# Eley-Rideal growth with a partner that also blocks sites

**Premises.** Silicon nitride grows from dichlorosilane (A) and ammonia (B) at one temperature. The model:

- One kind of site; each holds one A, one B, or nothing. No dissociation on adsorption, no lateral interactions.
- A and B are each in adsorption equilibrium with the gas; reaction does not disturb it.
- Film forms when B from the gas strikes adsorbed A. Adsorbed B does not react; it blocks sites.
- Each event adds the same film volume $v$ on average. Later steps are fast, and products leave no blocked sites.
- $P_A$, $P_B$ are partial pressures at the surface.

## Rate law

Let $\theta_*$ be the free fraction of sites. Equilibrium gives

$$\theta_A=K_AP_A\theta_*,\qquad \theta_B=K_BP_B\theta_* .$$

With $\theta_A+\theta_B+\theta_*=1$,

$$\theta_A=\frac{K_AP_A}{1+K_AP_A+K_BP_B}.$$

The flux of B is proportional to $P_B$ at fixed temperature, so the event rate per area is $R=k\,\theta_AP_B$. The growth rate is $G=vR$. With $\kappa=vk$,

$$G=\frac{\kappa K_AP_AP_B}{D},\qquad D=1+K_AP_A+K_BP_B .$$

Slopes, with the other partial pressure held fixed:

$$\frac{\partial G}{\partial P_A}=\frac{\kappa K_AP_B(1+K_BP_B)}{D^2}>0,\qquad
\frac{\partial G}{\partial P_B}=\frac{\kappa K_AP_A(1+K_AP_A)}{D^2}>0 .$$

Plateaus:

$$G\to\kappa P_B\ \ (P_A\to\infty),\qquad G\to\frac{\kappa K_A}{K_B}P_A\ \ (P_B\to\infty).$$

Blocking by B bends the curve in $P_B$ to a plateau but does not turn it down: the falling coverage of A is offset by the rising flux of B.

## Problem

The following growth rates were made up for this exercise and rounded as data are.

| Run | $P_A$ (Pa) | $P_B$ (Pa) | $G$ (Å/s) |
|---|---|---|---|
| 1 | 10 | 20 | 0.112 |
| 2 | 60 | 20 | 0.278 |
| 3 | 10 | 120 | 0.365 |
| 4 | 60 | 120 | 1.23 |

Each $G$ has an independent relative standard error $s$ = 1 %, rounding included. Pressures are taken as free of error.

Find $\kappa$, $K_A$, $K_B$ and their standard errors from runs 1 to 3. Test the law with run 4.

## Solution: parameters

Divide the pressure product by the rate:

$$y\equiv\frac{P_AP_B}{G}=c_0+c_AP_A+c_BP_B,$$

$$c_0=\frac1{\kappa K_A},\qquad c_A=\frac1\kappa,\qquad c_B=\frac{K_B}{\kappa K_A}.$$

The unknowns now enter linearly. Let $\Delta_A$ and $\Delta_B$ be the steps in $P_A$ and $P_B$, and let $\alpha=P_{A1}/\Delta_A$, $\beta=P_{B1}/\Delta_B$. Then

$$c_A=\frac{y_2-y_1}{\Delta_A},\qquad c_B=\frac{y_3-y_1}{\Delta_B},$$

$$c_0=q\,y_1-\alpha y_2-\beta y_3,\qquad q=1+\alpha+\beta .$$

Inversion:

$$\kappa=\frac1{c_A},\qquad K_A=\frac{c_A}{c_0},\qquad K_B=\frac{c_B}{c_0}.$$

Numbers:

- $c_0$ = 979 Pa² s/Å
- $c_A$ = 50.6 Pa s/Å
- $c_B$ = 15.0 Pa s/Å

## Solution: errors

Let $G_i$ change to $G_i(1+\varepsilon_i)$. To first order $\delta y_i=-y_i\varepsilon_i$, so $y_i$ has standard error $s\,y_i$.

For $\kappa=\Delta_A/(y_2-y_1)$:

$$\frac{\sigma_\kappa}{\kappa}=s\,\frac{\sqrt{y_1^2+y_2^2}}{y_2-y_1}.$$

For $K_A$, differentiate $\ln K_A=\ln(y_2-y_1)-\ln\Delta_A-\ln c_0$:

$$\delta\ln K_A=-\left(\frac1{y_2-y_1}+\frac q{c_0}\right)\delta y_1+\left(\frac1{y_2-y_1}+\frac\alpha{c_0}\right)\delta y_2+\frac\beta{c_0}\,\delta y_3 .$$

Likewise

$$\delta\ln K_B=-\left(\frac1{y_3-y_1}+\frac q{c_0}\right)\delta y_1+\frac\alpha{c_0}\,\delta y_2+\left(\frac1{y_3-y_1}+\frac\beta{c_0}\right)\delta y_3 .$$

In each case multiply the coefficient of $\delta y_i$ by $s\,y_i$, square, sum over $i$ and take the root.

| Parameter | Value | Relative standard error (%) |
|---|---|---|
| $\kappa$ (Å s⁻¹ Pa⁻¹) | 0.0198 | 1.8 |
| $K_A$ (Pa⁻¹) | 0.0517 | 4.2 |
| $K_B$ (Pa⁻¹) | 0.0153 | 4.8 |

**Where the amplification comes from.** Since $y=c_0D$ and $y_2-y_1=c_0K_A\Delta_A$,

$$\frac{\sigma_\kappa}{\kappa}=s\,\frac{\sqrt{D_1^2+D_2^2}}{K_A\Delta_A}.$$

A step with $K_A\Delta_A\ll D_1$ makes this error much larger than $s$. Because $\sqrt{y_1^2+y_2^2}>y_2>y_2-y_1$, this estimate of $\kappa$ has a relative error above $s$ for every choice of step.

**Errors are correlated.** The plateau in $P_B$ has slope $\kappa K_A/K_B=1/c_B$ against $P_A$. The intercept $c_0$ cancels, and

$$\frac{\sigma(1/c_B)}{1/c_B}=s\,\frac{\sqrt{y_1^2+y_3^2}}{y_3-y_1},$$

which is 2.5 %. Adding the three tabulated errors in quadrature, as if independent, would give 6.6 %.

## Test with run 4

The law has no $P_AP_B$ term in $y$, so it requires $y_4=y_2+y_3-y_1$. The predicted rate is 1.24 Å/s, against the reading 1.23 Å/s. The mismatch and its standard error are

$$\Delta=y_4-y_2-y_3+y_1,\qquad \sigma_\Delta=s\sqrt{y_1^2+y_2^2+y_3^2+y_4^2}.$$

Here $|\Delta|/\sigma_\Delta$ = 0.43: run 4 agrees with the law within one standard error. The test does not single out the mechanism, since any law with $y=f(P_A)+g(P_B)$ passes it.

## What a rate maximum says

**One partial pressure varied, the other fixed.** Both slopes are positive. A true isothermal maximum on such a line contradicts at least one premise, and so rules out this model.

**Composition varied at fixed total pressure $P$.** With no diluent, $P_A=xP$ and $P_B=(1-x)P$. Writing $1=x+(1-x)$ in $D$,

$$G=\frac{\kappa K_AP^2}{\dfrac{1+K_AP}{1-x}+\dfrac{1+K_BP}{x}} .$$

The denominator is smallest at

$$\frac{x_m}{1-x_m}=\sqrt{\frac{1+K_BP}{1+K_AP}} .$$

For $P$ = 100 Pa the inferred constants give $x_m$ = 0.391. This maximum is a property of the mechanism and does not rule it out.

Does the growth rate turn down as $P_B$ rises? The plot shows $G$ against $P_B$ for the inferred constants, once at fixed total pressure $P$ = 100 Pa without diluent and once with $P_A$ held at $x_mP$ = 39.1 Pa. Only the curve at fixed total pressure turns down, beyond $P_B$ = 60.9 Pa; the curve at fixed $P_A$ meets it at that maximum and keeps rising.

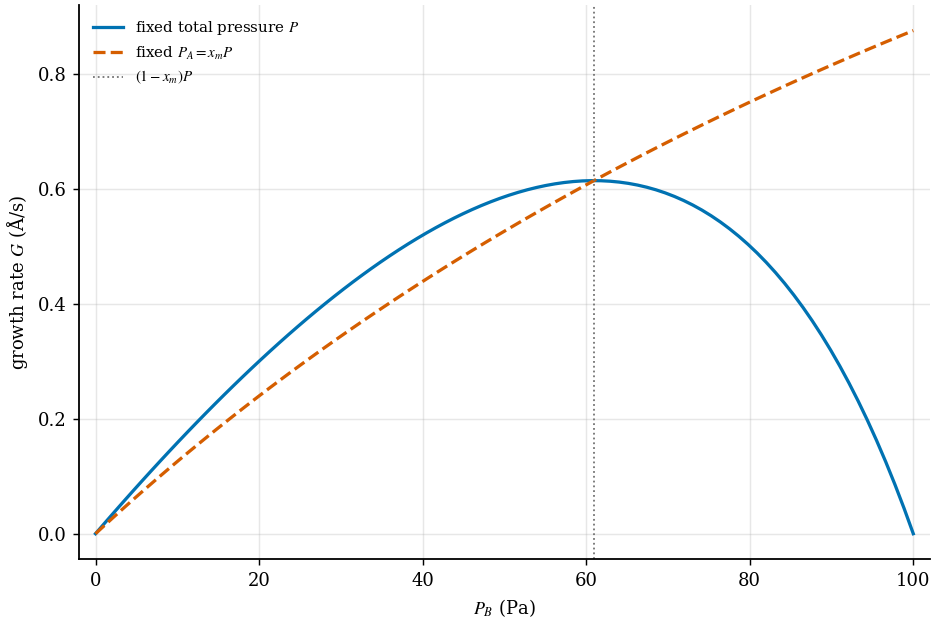

**Total pressure varied at fixed composition.** With $m=K_Ax+K_B(1-x)$,

$$G=\kappa K_Ax(1-x)\frac{P^2}{1+mP},\qquad \frac{d}{dP}\frac{P^2}{1+mP}=\frac{P(2+mP)}{(1+mP)^2}>0 .$$

For $0<x<1$ the rate rises without a plateau and becomes proportional to $P$ when $mP\gg1$. Saturation therefore belongs to lines on which one partial pressure is held fixed.